# Spin in the hydrogenic Dirac ground state: a two-function model for Sn$^{49+}$

**Problem.** An electron obeys the Dirac equation in the field of a fixed point nucleus of charge $Ze$, with $0<\zeta=Z\alpha<1$. Solve for the $1s_{1/2}$, $m_j=1/2$ state in a basis of two functions and show that the solution is exact. Find the expectation values of $\hbar\Sigma_z/2$, $\hbar\beta\Sigma_z/2$, $L_z$ and the Pryce spin. Compare with the formulas for a general bound state and evaluate for Sn$^{49+}$ ($Z$ = 50).

**Conventions.** Set $\hbar=m_e=c=1$, restoring units in the results. In the Dirac representation,

$$H=\boldsymbol\alpha\cdot\mathbf p+\beta-\frac{\zeta}{r},\qquad \boldsymbol\alpha=\begin{pmatrix}0&\boldsymbol\sigma\\ \boldsymbol\sigma&0\end{pmatrix},\qquad \beta=\begin{pmatrix}1&0\\0&-1\end{pmatrix},\qquad \boldsymbol\Sigma=\begin{pmatrix}\boldsymbol\sigma&0\\0&\boldsymbol\sigma\end{pmatrix}.$$

Bound states are required to have finite potential energy. Write $\gamma=\sqrt{1-\zeta^2}$, $\mathbf n=\mathbf r/r$, $\hat{\mathbf p}=\mathbf p/p$ and $\chi=(1,0)^T$.

## 1. The two-function model

Take the orthonormal functions

$$|a\rangle=\frac{R(r)}{\sqrt{4\pi}}\begin{pmatrix}\chi\\0\end{pmatrix},\qquad |b\rangle=\frac{R(r)}{\sqrt{4\pi}}\begin{pmatrix}0\\ i\,\boldsymbol\sigma\cdot\mathbf n\,\chi\end{pmatrix},$$

$$R=Nr^{\gamma-1}e^{-\zeta r},\qquad N^2=\frac{(2\zeta)^{2\gamma+1}}{\Gamma(2\gamma+1)}.$$

Both have $\langle1/r\rangle=\int_0^\infty R^2r\,dr=\zeta/\gamma$. Since $\boldsymbol\sigma\cdot\mathbf p\,R\chi=-iR'\,\boldsymbol\sigma\cdot\mathbf n\,\chi$, integration by parts gives

$$\langle b|H|a\rangle=-\int_0^\infty RR'r^2\,dr=\int_0^\infty R^2r\,dr=\frac{\zeta}{\gamma}.$$

The model Hamiltonian is therefore

$$H_2=-\frac{\zeta^2}{\gamma}\,\mathbb 1+\frac1\gamma\begin{pmatrix}\gamma&\zeta\\ \zeta&-\gamma\end{pmatrix}.$$

Put $\cos2\eta=\gamma$ and $\sin2\eta=\zeta$. The last matrix has eigenvalues $\pm1$, so the upper level is

$$E=\frac{1-\zeta^2}{\gamma}=\gamma,\qquad |\psi\rangle=\cos\eta\,|a\rangle+\sin\eta\,|b\rangle,$$

with weights

$$w_a=\cos^2\eta=\frac{1+\gamma}{2},\qquad w_b=\sin^2\eta=\frac{1-\gamma}{2}.$$

## 2. The solution is exact

With radial functions $g$ and $f$ in place of $R$ in the upper and lower components, the full Dirac equation becomes

$$f'+\frac{2f}{r}+\Big(1-\frac\zeta r\Big)g=Eg,\qquad -g'-\Big(1+\frac\zeta r\Big)f=Ef.$$

Insert $g=R\cos\eta$, $f=R\sin\eta$, $E=\gamma$ and $R'/R=(\gamma-1)/r-\zeta$. The constant terms and the $1/r$ terms cancel separately if

$$\tan\eta=\frac{1-\gamma}{\zeta}=\frac{\zeta}{1+\gamma},$$

and these are the half-angle identities for $\eta$. Thus $\psi$ is an eigenstate of the full $H$, with the $1s_{1/2}$ energy $\gamma m_ec^2$ of the Sommerfeld formula. Both weights are nonzero, so no smaller basis of functions with definite $\beta$ contains it.

## 3. Spin and orbital expectation values

The operators $\Sigma_z$, $\beta\Sigma_z$ and $L_z$ do not connect upper and lower components, so their model matrices are diagonal. The function $|a\rangle$ has spin up and $L_z=0$. The angular part of $|b\rangle$ is

$$\boldsymbol\sigma\cdot\mathbf n\,\chi=\begin{pmatrix}\cos\vartheta\\ \sin\vartheta\,e^{i\varphi}\end{pmatrix}.$$

Averaging over the sphere gives probability $1/3$ for spin up with $L_z=0$, and $2/3$ for spin down with $L_z=\hbar$. Hence

$$\Sigma_z\to\operatorname{diag}\big(1,-\tfrac13\big),\qquad \beta\Sigma_z\to\operatorname{diag}\big(1,\tfrac13\big),\qquad L_z\to\hbar\operatorname{diag}\big(0,\tfrac23\big).$$

Weighting with $w_a$ and $w_b$ yields

$$\boxed{\Big\langle\frac\hbar2\Sigma_z\Big\rangle=\frac{\hbar(1+2\gamma)}{6},\qquad \Big\langle\frac\hbar2\beta\Sigma_z\Big\rangle=\frac{\hbar(2+\gamma)}{6},\qquad \langle L_z\rangle=\frac{\hbar(1-\gamma)}{3}.}$$

The first and third add to $\langle J_z\rangle=\hbar/2$: the orbital part carries what the spin part lacks.

## 4. The Pryce spin

Define the Pryce spin by

$$\mathbf S_P=\frac\hbar2\Big[\beta\boldsymbol\Sigma+(1-\beta)(\boldsymbol\Sigma\cdot\hat{\mathbf p})\,\hat{\mathbf p}\Big].$$

In units of $\hbar/2$, the upper block of $S_{P,z}$ is $\sigma_z$ and the lower block is

$$-\sigma_z+2\hat p_z\,\boldsymbol\sigma\cdot\hat{\mathbf p}=(\boldsymbol\sigma\cdot\hat{\mathbf p})\,\sigma_z\,(\boldsymbol\sigma\cdot\hat{\mathbf p}).$$

Fourier transformation preserves an angular function of definite $l$. In momentum space $|a\rangle$ is therefore a radial function times $\chi$, and $|b\rangle$ a radial function times $\boldsymbol\sigma\cdot\hat{\mathbf p}\,\chi$. Because $(\boldsymbol\sigma\cdot\hat{\mathbf p})^2=1$ and $\sigma_z\chi=\chi$, both are eigenfunctions with eigenvalue $\hbar/2$:

$$\boxed{S_{P,z}|\psi\rangle=\frac\hbar2|\psi\rangle.}$$

This value has zero variance and is independent of $Z$.

## 5. Comparison with a general bound state

Let $\kappa=-(l+1)$ for $j=l+\tfrac12$ and $\kappa=l$ for $j=l-\tfrac12$, where $l$ belongs to the upper component. A bound state of energy $\varepsilon m_ec^2$ has the spinor harmonic $\Omega_{\kappa m_j}$ above and $\Omega_{-\kappa m_j}=-\boldsymbol\sigma\cdot\mathbf n\,\Omega_{\kappa m_j}$ below. The projection theorem gives $\langle\sigma_z\rangle=-2m_j/(2\kappa+1)$ in $\Omega_{\kappa m_j}$.

At fixed $\zeta$ the energy is proportional to $m_e$, and $\partial H/\partial m_e=\beta c^2$. The Hellmann–Feynman theorem then gives $\langle\beta\rangle=\varepsilon$, so the two components have weights $(1\pm\varepsilon)/2$. It follows that

$$\Big\langle\frac\hbar2\Sigma_z\Big\rangle=\hbar m_j\frac{1-2\kappa\varepsilon}{4\kappa^2-1},\qquad \Big\langle\frac\hbar2\beta\Sigma_z\Big\rangle=\hbar m_j\frac{\varepsilon-2\kappa}{4\kappa^2-1},$$

and $\langle L_z\rangle=\hbar m_j-\langle\hbar\Sigma_z/2\rangle$. In the Pryce spin, the factors $\boldsymbol\sigma\cdot\hat{\mathbf p}$ turn the lower harmonic into the upper one, so the weights drop out:

$$\langle S_{P,z}\rangle=-\frac{\hbar m_j}{2\kappa+1}.$$

Setting $\kappa=-1$, $m_j=1/2$ and $\varepsilon=\gamma$ reproduces all four model results.

## 6. Numbers for Sn$^{49+}$

Here $\zeta$ = 0.36487 and $\gamma$ = 0.93106. In units of $m_ec^2$, the elements of $H_2$ are $H_{aa}$ = 0.85701, $H_{ab}$ = 0.39188 and $H_{bb}$ = -1.14299. The upper eigenvalue is 0.93106, corresponding to a binding energy of 35.2 keV. The weights are $w_a$ = 0.96553 and $w_b$ = 0.03447.

| Expectation value in units of $\hbar$ | Two-function model | General formula |
|---|---|---|
| $\hbar\Sigma_z/2$ | 0.47702 | 0.47702 |
| $\hbar\beta\Sigma_z/2$ | 0.48851 | 0.48851 |
| $L_z$ | 0.02298 | 0.02298 |
| $S_{P,z}$ | 0.50000 | 0.50000 |

The mean of $\hbar\Sigma_z/2$ lies below $\hbar/2$ by the fraction $2(1-\gamma)/3$, or 4.60 %. The mean of $\hbar\beta\Sigma_z/2$ lies below it by half that fraction, 2.30 %, while the Pryce spin stays at $\hbar/2$.

The plot below shows the four expectation values in the $1s_{1/2}$, $m_j=1/2$ state against $Z$ for a point nucleus, with Sn$^{49+}$ marked at $Z$ = 50. The three spins agree at small $Z$, but as $\zeta\to1$ the means of $\hbar\Sigma_z/2$ and $\hbar\beta\Sigma_z/2$ fall to $\hbar/6$ and $\hbar/3$, and only the Pryce spin keeps the value $\hbar/2$. The mean of $L_z$ gains exactly what $\hbar\Sigma_z/2$ loses, rising from zero to $\hbar/3$.

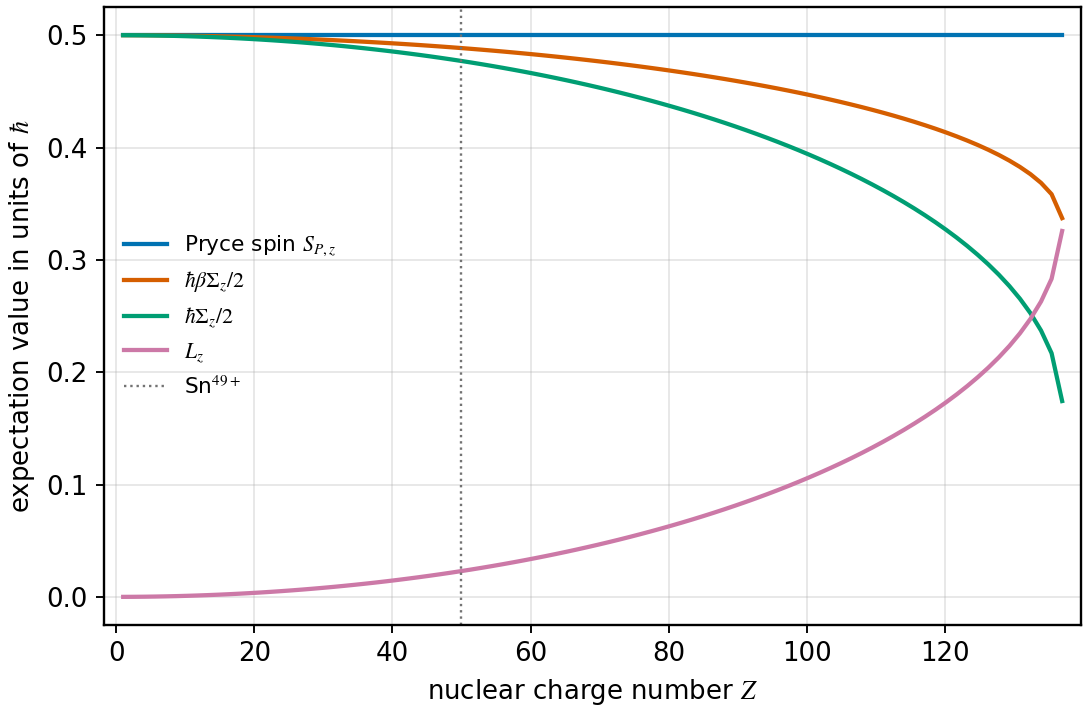

